# Margin comments on the dissociation constant of fluorine

$$K=\frac{kT}{p_0}\left(\frac{2\pi\mu kT}{h^2}\right)^{3/2}\frac{q_X^2}{q_{\rm rot}\,q_{\rm vib}}\,e^{-D_0/kT}$$

Here X is the fluorine atom, or any other atom that meets the premises below, and $K=(p_X/p_0)^2/(p_{X_2}/p_0)$ belongs to $X_2\rightleftharpoons 2X$, with partial pressures $p_X$, $p_{X_2}$ and standard pressure $p_0$. Further, $\mu=m/2$ with $m$ the mass of one atom, $q_X=4+2e^{-E/kT}$, and $q_{\rm rot}=kT/(2hcB)$ with $B$ a wavenumber. Energies are per atom or per molecule.

**Premises**

1. Atoms and molecules form an ideal gas at equilibrium in a volume $V$ at temperature $T$. The gas is dilute enough for Boltzmann statistics.
2. All nuclei are of one isotope, with $g$ nuclear spin states each. The molecule has mass $2m$.
3. The atom has a split $^2P$ term: the level $J=3/2$ at energy zero and the level $J=1/2$ at energy $E$. Other electronic levels are left out.
4. The molecule has one electronic state, $^1\Sigma_g^+$, and is a rigid rotor with independent vibration. Its lowest level lies $D_0$ below two resting atoms in $J=3/2$.
5. $hcB\ll kT$.

## Comment 1. Where the ratio of partition functions comes from

Let $N$ atoms and $M$ molecules be present, with one-particle partition functions $z_X$ and $z_{X_2}$ that share one energy zero. Boltzmann statistics gives the total partition function

$$Q=\frac{z_X^N}{N!}\,\frac{z_{X_2}^M}{M!}.$$

With Stirling's formula $\ln N!\simeq N\ln N-N$ for large numbers, the free energy $A=-kT\ln Q$ is

$$\frac{A}{kT}=N\left(\ln\frac{N}{z_X}-1\right)+M\left(\ln\frac{M}{z_{X_2}}-1\right).$$

If $\xi$ further molecules dissociate, $N$ becomes $N+2\xi$ and $M$ becomes $M-\xi$. Differentiation at $\xi=0$ gives

$$\frac{1}{kT}\frac{dA}{d\xi}=2\ln\frac{N}{z_X}-\ln\frac{M}{z_{X_2}},\qquad \frac{1}{kT}\frac{d^2A}{d\xi^2}=\frac4N+\frac1M>0 .$$

At fixed $T$ and $V$ equilibrium is the minimum of $A$. The first derivative vanishes there, so

$$\frac{N^2}{M}=\frac{z_X^2}{z_{X_2}} .$$

The positive second derivative makes this stationary point the minimum. The square on $z_X$ comes from the two atoms formed per molecule.

## Comment 2. Where $kT/p_0$ comes from

The ideal gas law gives $p_X=NkT/V$ and $p_{X_2}=MkT/V$. Therefore

$$K=\frac{p_X^2}{p_{X_2}\,p_0}=\frac{kT}{p_0V}\,\frac{N^2}{M}=\frac{kT}{p_0}\,\frac{(z_X/V)^2}{z_{X_2}/V}.$$

One factor $kT/p_0$ survives because the reaction raises the number of particles by one. It is a volume, and the ratio of the $z/V$ is an inverse volume, so $K$ is a pure number.

## Comment 3. Why the reduced mass appears

Take a cubic box of edge $L$, $V=L^3$. Motion of a particle of mass $m$ along one edge has the energies $h^2n^2/(8mL^2)$, $n=1,2,\dots$. The Boltzmann factor falls with $n$, so its sum lies below its integral from 0 to $\infty$ and above its integral from 1 to $\infty$. These two integrals differ by less than 1, and the first is

$$\int_0^\infty e^{-h^2n^2/(8mL^2kT)}\,dn=\frac{L\sqrt{2\pi mkT}}{h}.$$

The relative error of replacing the sum by this integral is thus below $h/(L\sqrt{2\pi mkT})$, which vanishes as $L$ grows. Three directions give $V(2\pi mkT/h^2)^{3/2}$ for the atom. The molecule has $2m$ in place of $m$. The translational part of the ratio in Comment 2 is

$$\frac{\left(2\pi mkT/h^2\right)^{3}}{\left(4\pi mkT/h^2\right)^{3/2}}=\left(\frac{2\pi (m/2)kT}{h^2}\right)^{3/2},$$

since $m^2/(2m)=m/2$. This is the reduced mass $\mu=m\cdot m/(m+m)$ of the pair.

## Comment 4. What the zero of $q_X$ demands of $D_0$

A level $J$ has $2J+1$ states. The two levels of the atom therefore contribute $4$ and $2e^{-E/kT}$, which gives $q_X$. Its energy zero is the level $J=3/2$, so $D_0$ has to lead to two atoms in that level.

Suppose a dissociation energy $D_c$ is instead counted to two atoms at the centroid of the term. The centroid lies at $(4\cdot0+2E)/6=E/3$, hence $D_c=D_0+2E/3$. The atomic factor must then be counted from the centroid as well:

$$\left(4e^{E/3kT}+2e^{-2E/3kT}\right)^2e^{-D_c/kT}=q_X^2\,e^{-D_0/kT}.$$

Putting $D_c$ beside the unchanged $q_X$ would multiply $K$ by the false factor $e^{-2E/3kT}$.

## Comment 5. Where the 2 in $q_{\rm rot}$ comes from, and where nuclear spin goes

Each atom has $g$ nuclear spin states, so its internal factor is $g\,q_X$. In the molecule, two nuclei have $g(g+1)/2$ spin states symmetric under exchange and $g(g-1)/2$ antisymmetric ones. The electronic state $^1\Sigma_g^+$ and the vibration are symmetric under exchange of the nuclei, while the rotational state $J$ takes the factor $(-1)^J$. The total state must be symmetric for nuclei of integer spin and antisymmetric for half-integer spin. Even $J$ is thus tied to one spin set and odd $J$ to the other. Call their sizes $g_{\rm e}$ and $g_{\rm o}$; in either case $g_{\rm e}+g_{\rm o}=g^2$.

With $x=hcB/kT$, the rotational and nuclear factor is

$$g_{\rm e}\sum_{J\ \rm even}(2J+1)e^{-xJ(J+1)}+g_{\rm o}\sum_{J\ \rm odd}(2J+1)e^{-xJ(J+1)} .$$

Both sums approach $1/(2x)$ as $x\to0$. To see this, put $u_J=xJ(J+1)$. Then

$$u_{J+1}-u_{J-1}=2x(2J+1),$$

so $x$ times a term of either sum is $\tfrac12e^{-u_J}$ times the width of the interval from $u_{J-1}$ to $u_{J+1}$. The intervals of even $J$ cover $u\ge0$ without gap or overlap, since $u_{-1}=0$. Those of odd $J$ do the same, since $u_0=0$. At fixed $u$ the width of the interval around $u$ vanishes as $x\to0$. For $J\ge1$ every $u$ in the interval obeys $u\le u_{J+1}\le3u_J$, so $e^{-u_J}\le e^{-u/3}$, which is integrable; the term $J=0$ contributes $x$, which vanishes. By dominated convergence each sum times $x$ tends to

$$\frac12\int_0^\infty e^{-u}\,du=\frac12 .$$

The molecular factor becomes $g^2/(2x)=g^2q_{\rm rot}$. The two atoms supply $g^2$ in the numerator of $K$, and nuclear spin cancels. The 2 remains because each rotational level is joined to one of the two spin sets.

## Comment 6. Why $D_0$ and $q_{\rm vib}$ must share a level

Let the vibrational levels lie at $\varepsilon_v$ above the lowest, with $\varepsilon_0=0$. On the common energy scale they lie at $-D_0+\varepsilon_v$, and the molecule has the factor

$$\sum_v e^{(D_0-\varepsilon_v)/kT}=e^{D_0/kT}q_{\rm vib},\qquad q_{\rm vib}=\sum_v e^{-\varepsilon_v/kT}.$$

It stands in the denominator of $K$, which turns the exponential into $e^{-D_0/kT}$. For a harmonic oscillator of wavenumber $\tilde\nu$, $\varepsilon_v=vhc\tilde\nu$, and the geometric series gives

$$q_{\rm vib}=\frac{1}{1-e^{-hc\tilde\nu/kT}} .$$

If the well depth $D_e=D_0+\tfrac12hc\tilde\nu$ is used instead, the vibrational sum must start from the bottom of the well and gains the factor $e^{-hc\tilde\nu/2kT}$. The two changes cancel in $K$. Using $D_e$ with the $q_{\rm vib}$ above would make $K$ too small by the factor $e^{-hc\tilde\nu/2kT}$.

## Comment 7. Assembly, and a check by enthalpy

Energies of independent motions add, so their Boltzmann factors multiply and each partition function is a product:

$$\frac{z_X}{V}=\left(\frac{2\pi mkT}{h^2}\right)^{3/2}g\,q_X,$$

$$\frac{z_{X_2}}{V}=\left(\frac{4\pi mkT}{h^2}\right)^{3/2}g^2q_{\rm rot}\,q_{\rm vib}\,e^{D_0/kT}.$$

Inserting both in Comment 2 and using the mass quotient of Comment 3 gives the formula for $K$ at the head of these comments.

Its temperature dependence can be checked against a count of energies. For the harmonic molecule, differentiation gives

$$kT^2\frac{d\ln K}{dT}=D_0+\frac32kT+\frac{4E\,e^{-E/kT}}{q_X}-\frac{hc\tilde\nu}{e^{hc\tilde\nu/kT}-1}.$$

By van 't Hoff's law the left side is the reaction enthalpy per molecule dissociated. Counted directly, two atoms carry $2\cdot\tfrac52kT$ plus twice their mean electronic energy $2Ee^{-E/kT}/q_X$. The molecule carries $\tfrac52kT+kT-D_0$ plus its mean vibrational energy. The difference is the right side.

## Comment 8. From $K$ to the dissociated fraction

Start with pure $X_2$ and let the fraction $\alpha$ dissociate at total pressure $p$. Per initial molecule there are $2\alpha$ atoms and $1-\alpha$ molecules, in all $1+\alpha$ particles. Hence

$$K=\frac{[2\alpha/(1+\alpha)]^2}{(1-\alpha)/(1+\alpha)}\,\frac{p}{p_0}=\frac{4\alpha^2}{1-\alpha^2}\,\frac{p}{p_0},\qquad \alpha=\sqrt{\frac{K}{K+4p/p_0}} .$$

## Comment 9. A bromine-like model molecule at 1000 K

Let X have the mass of one bromine isotope, given as 78.918 amu. The other molecular data are assumed parameters of a model: $D_0=$ 2.0 eV, $E=$ 0.45 eV, $B=$ 0.08 cm⁻¹, a harmonic $\tilde\nu=$ 300 cm⁻¹, and $g=$ 4 with half-integer nuclear spin. The standard pressure is 100000 Pa.

| Factor | Value |
|---|---|
| $(kT/p_0)(2\pi\mu kT/h^2)^{3/2}$ | 2.03 × 10⁸ |
| $q_X$ | 4.011 |
| $q_{\rm rot}$ | 4340 |
| $q_{\rm vib}$ | 2.85 |
| $D_0/kT$ | 23.21 |
| $e^{-D_0/kT}$ | 8.33 × 10⁻¹¹ |

The product is

$K=$ 2.20 × 10⁻⁵.

Summing the rotational levels one by one, with their nuclear weights, instead of taking the limit of Comment 5 changes this $K$ by a relative amount of 3.8 × 10⁻⁵. At a given total pressure of 1000 Pa, Comment 8 yields $\alpha=$ 0.0234, so 2.34 % of the initial molecules are dissociated. These values are results of the model with its assumed parameters, not measured properties of bromine.

The dissociated fraction $\alpha$ of the model molecule is plotted against temperature for the total pressure of 1000 Pa used above and for one lower and one higher pressure, each held fixed along its curve, with the molecular data unchanged. It rises from near 0 towards 1 on heating, and the rise sets in at a lower temperature when the pressure is lower.

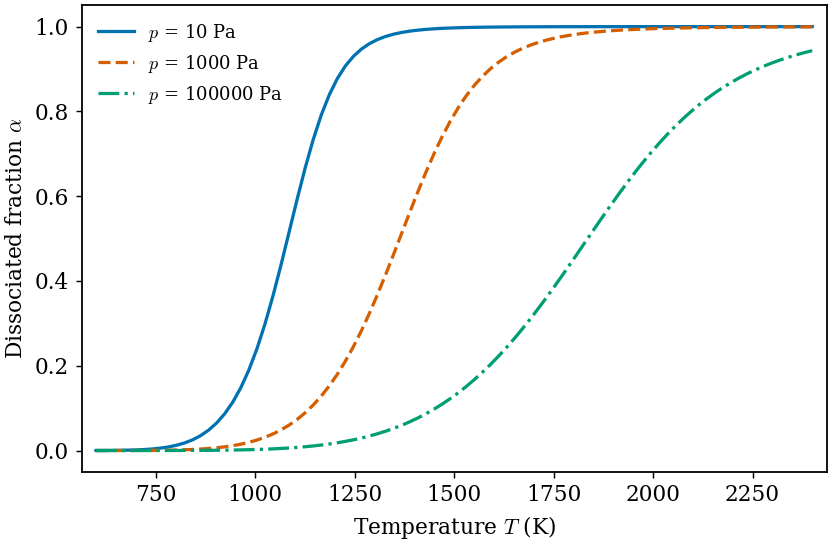

